# Viscous normal stress on an oxidising silicon pillar

## Problem

A long cylindrical silicon pillar, initially bare and of radius $R_0$ = 100 nm, is oxidised in steam at 1000 °C. A process simulator needs the stress that the flowing oxide exerts on the silicon when the core radius has fallen to $a$ = 80 nm.

The model uses three assumed parameters, all held constant during the step:

| Assumed parameter | Symbol | Value |
|---|---|---|
| Speed at which the front advances into the silicon | $s$ | 0.1 nm/s |
| Oxide volume formed per volume of silicon consumed | $\gamma$ | 2.25 |
| Effective oxide viscosity | $\eta$ | 10¹¹ Pa s |

The premises are:

- The oxide is an incompressible Newtonian fluid, and its inertia is neglected.
- The silicon core is rigid and at rest.
- The flow is axisymmetric and radial, with no motion along the pillar axis.
- Surface and interface tensions are neglected.
- Stresses are measured relative to the ambient gas pressure, so the outer oxide surface at radius $B$ is stress-free. Tension is positive.

Find:

1. the outer radius $B$ and the oxide velocity $u$ at the front;
2. the normal stress $\sigma_N=\sigma_{rr}(a)$ at the front;
3. the hoop stress at both surfaces of the oxide;
4. the change of $\sigma_N$ as the core shrinks.

## Solution

### 1. Geometry and front velocity

Without axial motion, the volume balance is a balance of cross-sectional areas. The consumed silicon area $\pi(R_0^2-a^2)$ has become the oxide area $\pi(B^2-a^2)$, so

$$B^2=a^2+\gamma\,(R_0^2-a^2).$$

With the data,

$B$ = [(80 nm)² + 2.25 × ((100 nm)² − (80 nm)²)]$^{1/2}$ = 120.4 nm.

The velocity $u$ is that of the oxide just outside the front, measured in the frame of the silicon. In a time $dt$ the front consumes the silicon area $2\pi a s\,dt$ and creates the oxide area $\gamma\,2\pi a s\,dt$. An area $2\pi a s\,dt$ of new oxide fills the space that the silicon has left. The remainder displaces the oxide outwards:

$$2\pi a u\,dt=(\gamma-1)\,2\pi a s\,dt
\quad\Rightarrow\quad u=(\gamma-1)s.$$

Hence $u$ = (2.25 − 1) × 0.1 nm/s = 0.125 nm/s.

### 2. Normal stress at the front

**Velocity field.** Incompressibility requires

$$\frac1r\frac{d(rv)}{dr}=0,\qquad v(a)=u
\quad\Rightarrow\quad v(r)=\frac{ua}{r}.$$

The radial and hoop strain rates are therefore

$$\frac{dv}{dr}=-\frac{ua}{r^2},\qquad \frac vr=\frac{ua}{r^2}.$$

**Stress difference.** In a Newtonian fluid each normal stress is $-p$ plus $2\eta$ times the corresponding strain rate. The pressure $p$ cancels in the difference:

$$\sigma_{\theta\theta}-\sigma_{rr}
=2\eta\left(\frac vr-\frac{dv}{dr}\right)=\frac{4\eta ua}{r^2}.$$

**Force balance.** Radial equilibrium without inertia reads

$$\frac{d\sigma_{rr}}{dr}=\frac{\sigma_{\theta\theta}-\sigma_{rr}}{r}
=\frac{4\eta ua}{r^3}.$$

Integration from $r$ to $B$, with $\sigma_{rr}(B)=0$, gives

$$\sigma_{rr}(r)=-\int_r^B\frac{4\eta ua}{r'^3}\,dr'
=-2\eta ua\left(\frac1{r^2}-\frac1{B^2}\right).$$

At the front this becomes

$$\boxed{\sigma_N=-2\eta ua\left(\frac1{a^2}-\frac1{B^2}\right)
=-\frac{2\eta u}{a}\left(1-\frac{a^2}{B^2}\right)}$$

Since $u>0$ and $B>a$, the stress is negative: the oxide compresses the convex core.

**Numbers.** The prefactor is

$2\eta u/a$ = 2 × (10¹¹ Pa s) × (1.25 × 10⁻¹⁰ m/s) / (8.00 × 10⁻⁸ m) = 312 MPa.

The dimensionless geometric factor is

$1-a^2/B^2$ = 1 − (80 nm)²/(120.4 nm)² = 0.559.

Their product, with the minus sign, is

**$\sigma_N$ = −175 MPa.**

This is the stress of the model with the assumed $s$, $\gamma$ and $\eta$.

**Energy check.** The front does work on the oxide at the rate $-\sigma_N u\,2\pi a$ per unit pillar length. Viscous dissipation per unit length is

$$\int_a^B 2\eta\left[\left(\frac{dv}{dr}\right)^2+\left(\frac vr\right)^2\right]2\pi r\,dr
=4\pi\eta u^2a^2\left(\frac1{a^2}-\frac1{B^2}\right).$$

Inserting the boxed result into $-\sigma_N u\,2\pi a$ gives the same expression. The stress-free outer surface does no work, so the power balance closes.

### 3. Hoop stress

Adding the stress difference to $\sigma_{rr}$ yields

$$\sigma_{\theta\theta}(r)=2\eta ua\left(\frac1{r^2}+\frac1{B^2}\right).$$

This is positive throughout the oxide and falls with increasing $r$. Its values are

- at the front, $\sigma_{\theta\theta}(a)$ = 450 MPa;
- at the outer surface, $\sigma_{\theta\theta}(B)=4\eta ua/B^2$ = 276 MPa.

The oxide is thus in hoop tension while it presses radially on the silicon.

The hoop stress is compared with the radial stress across the oxide, from the front to the outer surface, for $R_0$ = 100 nm, $a$ = 80 nm, $s$ = 0.1 nm/s, $\gamma$ = 2.25 and $\eta$ = 10¹¹ Pa s. Both are largest in magnitude at the front; towards the outer surface the radial compression vanishes, whereas a hoop tension of 276 MPa remains.

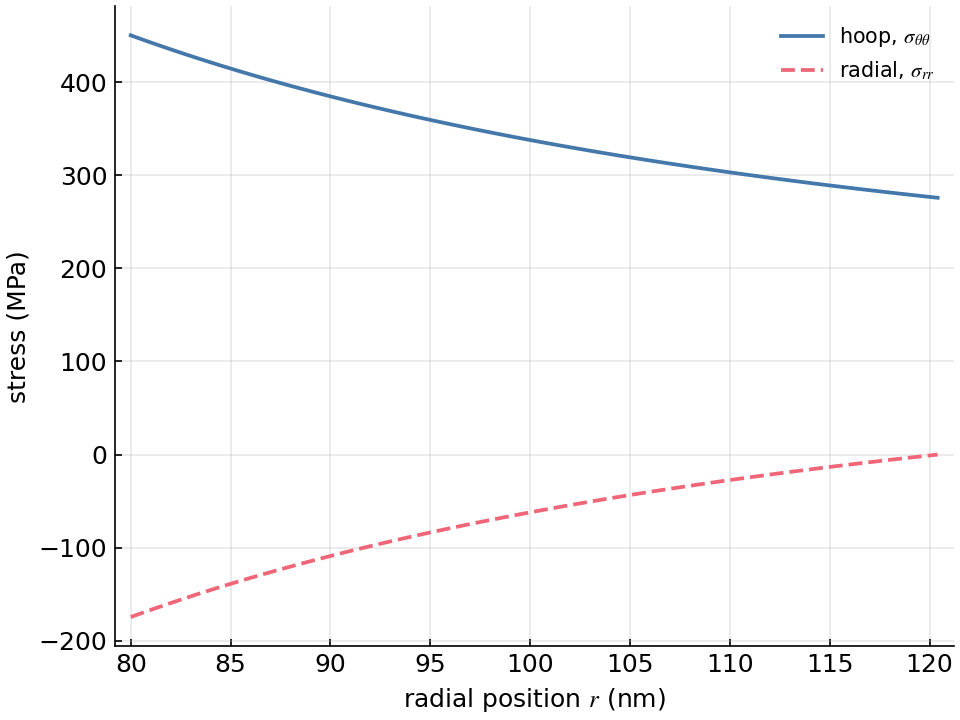

### 4. Stress during the oxidation step

Substituting $B^2$ and $u$ into the boxed result leaves the core radius as the variable:

$$\sigma_N(a)=-\frac{2\eta(\gamma-1)s}{a}\;
\frac{\gamma(R_0^2-a^2)}{\gamma R_0^2-(\gamma-1)a^2}.$$

At constant $s$, the elapsed time is $t=(R_0-a)/s$. The model gives:

| $a$ (nm) | $t$ (s) | $B$ (nm) | $\sigma_N$ (MPa) |
|---:|---:|---:|---:|
| 95 | 50 | 105.9 | −51.5 |
| 90 | 100 | 111.2 | −96.0 |
| 80 | 200 | 120.4 | −175 |
| 60 | 400 | 134.2 | −333 |

The stress starts at zero because the bare pillar has $B=a=R_0$. As $a$ falls, $1/a$ rises. At the same time $B$ rises, so $1-a^2/B^2$ rises too. Both factors increase the compression.

### Checks for a moving-boundary code

**Outer-surface motion.** Differentiating the area balance with $da/dt=-s$ gives

$$B\frac{dB}{dt}=(\gamma-1)as=ua
\quad\Rightarrow\quad \frac{dB}{dt}=\frac{ua}{B}=v(B).$$

The outer boundary therefore moves with the oxide. At $a$ = 80 nm its speed is 0.0830 nm/s.

**Velocity boundary condition.** The rate $\gamma s$ at which oxide is created relative to the moving front differs from the velocity $u=(\gamma-1)s$ in the silicon frame. Because $\sigma_N$ is proportional to $u$ at fixed $a$ and $B$, entering $\gamma s$ in its place, with $B$ still taken from the area balance, multiplies the stress by $\gamma/(\gamma-1)$ = 1.80. The result at $a$ = 80 nm would then be −314 MPa instead of −175 MPa.